\section*{Margin comments on the inverse logarithmic law for the reset gap}

\paragraph{Beside the result.}
A copper filament in SiO$_2$ is broken, and a gap $g$ separates its tip from the facing electrode. A reset pulse puts a constant voltage $V>0$ (the stop voltage) across the gap for a time $t$, with the polarity that drives Cu ions away from the tip. The temperature $T$ is fixed. The claim is
\begin{equation}
\frac{g_1}{g}\simeq\ln\frac{g^2}{g_1ut},\qquad
g_1=\frac{zeaV}{2k_BT},\qquad u=af\,e^{-W/k_BT},
\label{law}
\end{equation}
for $g\ll g_1$. Here $ze$ is the ion charge, $a$ the hop length, $f$ the attempt frequency and $W$ the hop barrier without field. The comments write $Y=g_1/g$, and $Y_i=g_1/g_i$ for the gap $g_i<g$ at $t=0$. The sign $\simeq$ means that the difference of the two sides tends to zero as $Y\to\infty$ and $Y_i-Y\to\infty$.

\paragraph{Beside ``the field speeds up the hop''.}
The field in the gap is taken as uniform, $V/g$, and the barrier top lies halfway along the hop. An ion on the top has gained the energy $zeaV/(2g)=k_BT\,Y$. The forward barrier is therefore $W-k_BTY$ and the backward barrier $W+k_BTY$. If each net hop of a tip ion lengthens the gap by $a$,
\begin{equation}
\frac{dg}{dt}=u\left(e^{Y}-e^{-Y}\right)=2u\sinh\frac{g_1}{g}.
\label{net}
\end{equation}
Backward hops are a fraction $e^{-2Y}$ of forward hops. This fraction is smaller still at every earlier, narrower gap. Dropping them thus shortens the time to reach $g$ by a factor no smaller than $1-e^{-2Y}$, which tends to 1 for large $Y$. What remains is
\begin{equation}
\frac{dg}{dt}=u\,e^{g_1/g}.
\label{rate}
\end{equation}

\paragraph{Beside ``self-limiting''.}
Equation \eqref{rate} gives $dg/dt>u>0$, so the gap never stops growing. It limits itself in the sense that each increase of $g$ lowers the field and hence the rate.

\paragraph{Beside ``integrating'': a number that measures the error.}
Both derivations below find the factor $\theta$ defined by
\begin{equation}
ut=\theta\,\frac{g^2}{g_1}\,e^{-g_1/g}.
\label{theta}
\end{equation}
Its logarithm reads $g_1/g=\ln[g^2/(g_1ut)]+\ln\theta$. The law \eqref{law} is therefore proved once $\theta\to1$ is proved. The abbreviation $\delta=e^{-(Y_i-Y)}$ measures the memory of the initial gap.

\subsection*{First derivation: the time as an integral over the gap}

\paragraph{Beside ``separate the variables''.}
Equation \eqref{rate} gives $u\,dt=e^{-g_1/x}dx$, with $x$ running from $g_i$ to $g$. The substitution $y=g_1/x$, $dx=-g_1\,dy/y^2$, turns this into
\begin{equation}
ut=g_1\left[J(Y)-J(Y_i)\right],\qquad
J(Y)=\int_Y^\infty\frac{e^{-y}}{y^2}\,dy.
\label{J}
\end{equation}

\paragraph{Beside ``for $g\ll g_1$ the integral is approximately''.}
One integration by parts gives
\begin{equation}
J(Y)=\frac{e^{-Y}}{Y^2}-2\int_Y^\infty\frac{e^{-y}}{y^3}\,dy.
\label{parts}
\end{equation}
The last integral is positive. It is also less than $J(Y)/Y$, because $1/y<1/Y$ inside the range. Both facts together enclose $J$:
\begin{equation}
\frac{Y}{Y+2}\,\frac{e^{-Y}}{Y^2}<J(Y)<\frac{e^{-Y}}{Y^2}.
\label{encl}
\end{equation}

\paragraph{Beside ``the lower limit drops out''.}
The upper bound in \eqref{encl}, used at $Y_i$, gives $J(Y_i)<e^{-Y_i}/Y_i^2$. Since $g_1e^{-Y}/Y^2=(g^2/g_1)e^{-Y}$, equations \eqref{theta} to \eqref{encl} yield
\begin{equation}
\frac{Y}{Y+2}-\left(\frac{Y}{Y_i}\right)^2\delta<\theta<1.
\label{b1}
\end{equation}
For $Y\to\infty$ and $Y_i-Y\to\infty$ the left side tends to 1. Hence $\theta\to1$, and \eqref{law} follows.

\subsection*{Second derivation: the slowing of the rate in time}

\paragraph{Beside ``the growth slows down''.}
This route leaves the variables unseparated and follows the rate $r=dg/dt$ itself. Differentiating \eqref{rate} with respect to time gives $dr/dt=-(g_1/g^2)\,r^2$, or
\begin{equation}
\frac{d}{dt}\frac1r=\frac{g_1}{g^2}.
\label{slow}
\end{equation}
With $1/r=e^{-Y}/u$ at time $t$ and $e^{-Y_i}/u$ at the start, integration over the pulse gives
\begin{equation}
\frac{e^{-Y}(1-\delta)}{u}=S(t),\qquad S(t)=\int_0^t\frac{g_1}{g(s)^2}\,ds.
\label{S}
\end{equation}

\paragraph{Beside ``treat $g$ as constant under the integral''.}
If $g(s)$ could be replaced by its final value, $S$ would be $g_1t/g^2$. The replacement has to be justified from both sides. The gap grows, so $g(s)\le g(t)$ and
\begin{equation}
S(t)\ge\frac{g_1t}{g^2}.
\label{low}
\end{equation}
For the other side, integrate $S$ by parts with $s$ as the integrated factor:
\begin{equation}
S(t)=\frac{g_1t}{g^2}+2\int_0^t\frac{g_1\,s\,r(s)}{g(s)^3}\,ds.
\label{byparts}
\end{equation}
Inequality \eqref{low} holds at every earlier time $s$ as well, and $1/r(s)>S(s)$ because the initial $1/r$ is positive. Therefore $g_1sr/g^2<1$, and the integrand in \eqref{byparts} is less than $1/g(s)\le g(t)/g(s)^2$. The last term of \eqref{byparts} is then at most $2g(t)S/g_1=2S/Y$, so that
\begin{equation}
\left(1-\frac2Y\right)S(t)\le\frac{g_1t}{g^2}\le S(t).
\label{sand}
\end{equation}
Inserting \eqref{S} and comparing with \eqref{theta} gives, for $Y>2$,
\begin{equation}
\left(1-\frac2Y\right)(1-\delta)\le\theta\le1-\delta.
\label{b2}
\end{equation}
Again $\theta\to1$ for $Y\to\infty$ and $Y_i-Y\to\infty$, which is the law \eqref{law}.

\subsection*{Reading the law}

\paragraph{Beside ``$g$ stands on both sides''.}
In terms of $Y$ the law is
\begin{equation}
Y+2\ln Y=\ln\frac{g_1}{ut}.
\label{Yeq}
\end{equation}
The left side increases with $Y$ from $-\infty$ to $\infty$, so there is one root. Writing \eqref{Yeq} as $(Y/2)e^{Y/2}=\frac12\sqrt{g_1/(ut)}$ gives it through the principal Lambert function $W_0$, defined by $W_0(x)e^{W_0(x)}=x$ for $x>0$:
\begin{equation}
g_L=\frac{g_1}{2W_0\!\left(\tfrac12\sqrt{g_1/(ut)}\right)}.
\label{lambert}
\end{equation}

\paragraph{Beside ``approximately''.}
Let $g$ be the gap that solves \eqref{rate}, $Y=g_1/g$, and $Y_L=g_1/g_L$. Subtracting their two equations leaves $Y_L-Y+2\ln(Y_L/Y)=-\ln\theta$. Since $Y_L-Y\ge Y\ln(Y_L/Y)$ and $\theta<1$,
\begin{equation}
0<\ln\frac{g}{g_L}\le\frac{-\ln\theta}{Y+2}.
\label{err}
\end{equation}
The law thus gives a gap that is too small, and the error of $\theta$ reaches $\ln g$ divided by at least $Y+2$.

\paragraph{Beside ``nearly proportional to the stop voltage''.}
Differentiating \eqref{Yeq} with $g_1\propto V$ gives
\begin{equation}
\frac{\partial\ln g_L}{\partial\ln V}=\frac{Y_L+1}{Y_L+2},\qquad
\frac{\partial\ln g_L}{\partial\ln t}=\frac{1}{Y_L+2}.
\label{sens}
\end{equation}
The first exponent tends to 1 for large $Y_L$ and the second to 0. A small fractional change of $V$ moves the gap $Y_L+1$ times as far as the same fractional change of $t$.

\paragraph{Beside ``$\ln R_{\mathrm{HRS}}$ is nearly linear in $V$''.}
Let the resistance of the high-resistance state be $R_{\mathrm{HRS}}=R_0e^{g/g_0}$ with constant $R_0$ and $g_0$. Then $\ln(R_{\mathrm{HRS}}/R_0)=g/g_0$ inherits both exponents of \eqref{sens}. The weak dependence on pulse width belongs to this logarithm. The resistance itself varies locally as $t^{p}$ with $p=g_L/[g_0(Y_L+2)]$, and $p$ need not be small.

\paragraph{Beside the numbers: a model filament.}
Take $T=$ 300 K and $t=$ 1000 ns, with assumed values $z=$ 1, $a=$ 0.3 nm, $W=$ 0.6 eV, $g_i=$ 0.8 nm and $g_0=$ 0.25 nm. The attempt frequency is assumed to be $k_B\Theta/h$, where $\Theta=$ 343 K is the Debye temperature of fcc Cu (compiled value, Wikipedia, temperature not stated). This gives $f=$ 7.15 ps$^{-1}$ and $u=$ 179 nm/s. The gap $g$ follows from \eqref{J} with $J(Y)=e^{-Y}/Y+\mathrm{Ei}(-Y)$, where $\mathrm{Ei}$ is the exponential integral, and $g_L$ from \eqref{lambert}.

\begin{center}
\begin{tabular}{ccccc}
$V$ (V) & $g_1$ (nm) & $g$ (nm) & $g_L$ (nm) & $g/g_0$\\
\hline
1.5 & 8.70 & 1.29 & 1.26 & 5.17\\
2 & 11.6 & 1.67 & 1.62 & 6.66\\
2.5 & 14.5 & 2.03 & 1.98 & 8.12
\end{tabular}
\end{center}

The middle gap differs from the mean of the outer two by 0.26 \%, which is the near-linearity in $V$. At 2 V the factor is $\theta=$ 0.794, yet $\ln(g/g_L)$ is 0.025, in accord with \eqref{err}. A pulse ten times as long at this voltage raises $\ln(R_{\mathrm{HRS}}/R_0)$ by 34.2 \%, while $R_{\mathrm{HRS}}$ is multiplied by 9.8. The largest barrier lowering, at the start of the 2.5 V pulse, is 0.469 eV. It is less than $W$, so the forward barrier stays positive throughout.

How closely does the law follow the gap as the pulse gets longer? The plot shows $g$ from \eqref{J} and $g_L$ from \eqref{lambert} against $t$ at $V=$ 2 V, $T=$ 300 K and $g_i=$ 0.8 nm, with the other parameters of the model filament unchanged. For the shortest pulses $g$ stays near $g_i$ while $g_L$ falls below it; for longer pulses the memory of the initial gap fades and the two curves run close together, with $g_L$ slightly too small.

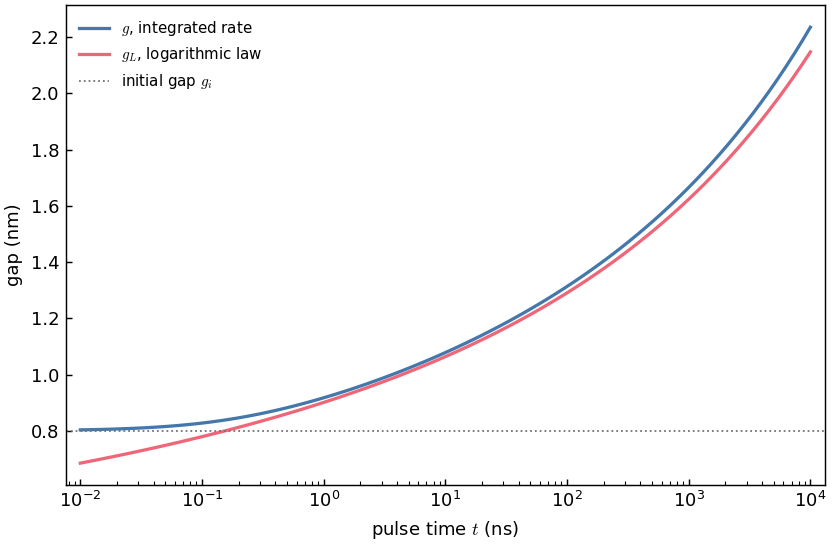

\subsection*{What each route assumes}

\paragraph{Common premises.}
Both routes start from \eqref{rate}. They share fixed $T$, constant $V$ across the gap, the uniform field $V/g$, a single barrier $W$ with its top halfway along the hop, a continuous gap coordinate, and no backward hops. Both need large $Y$ and large $Y_i-Y$ for $\theta\to1$.

\paragraph{First route.}
It assumes that the rate is a function of the gap times, at most, a function of time, since otherwise the variables do not separate. A ramped voltage breaks this premise, because $g_1$ in the exponent then depends on time. The bounds \eqref{b1} hold for every $Y>0$, though the lower one says something about $\theta$ when it is positive.

\paragraph{Second route.}
It assumes that the rate can be differentiated in time and that the gap never shrinks, which gives \eqref{low}. Its lower bound is useful for $Y>2$. Constant $V$ enters at \eqref{slow}: a varying voltage adds the term $-(dg_1/dt)/(gr)$ to the right side, and the sandwich \eqref{sand} then no longer follows from the steps given.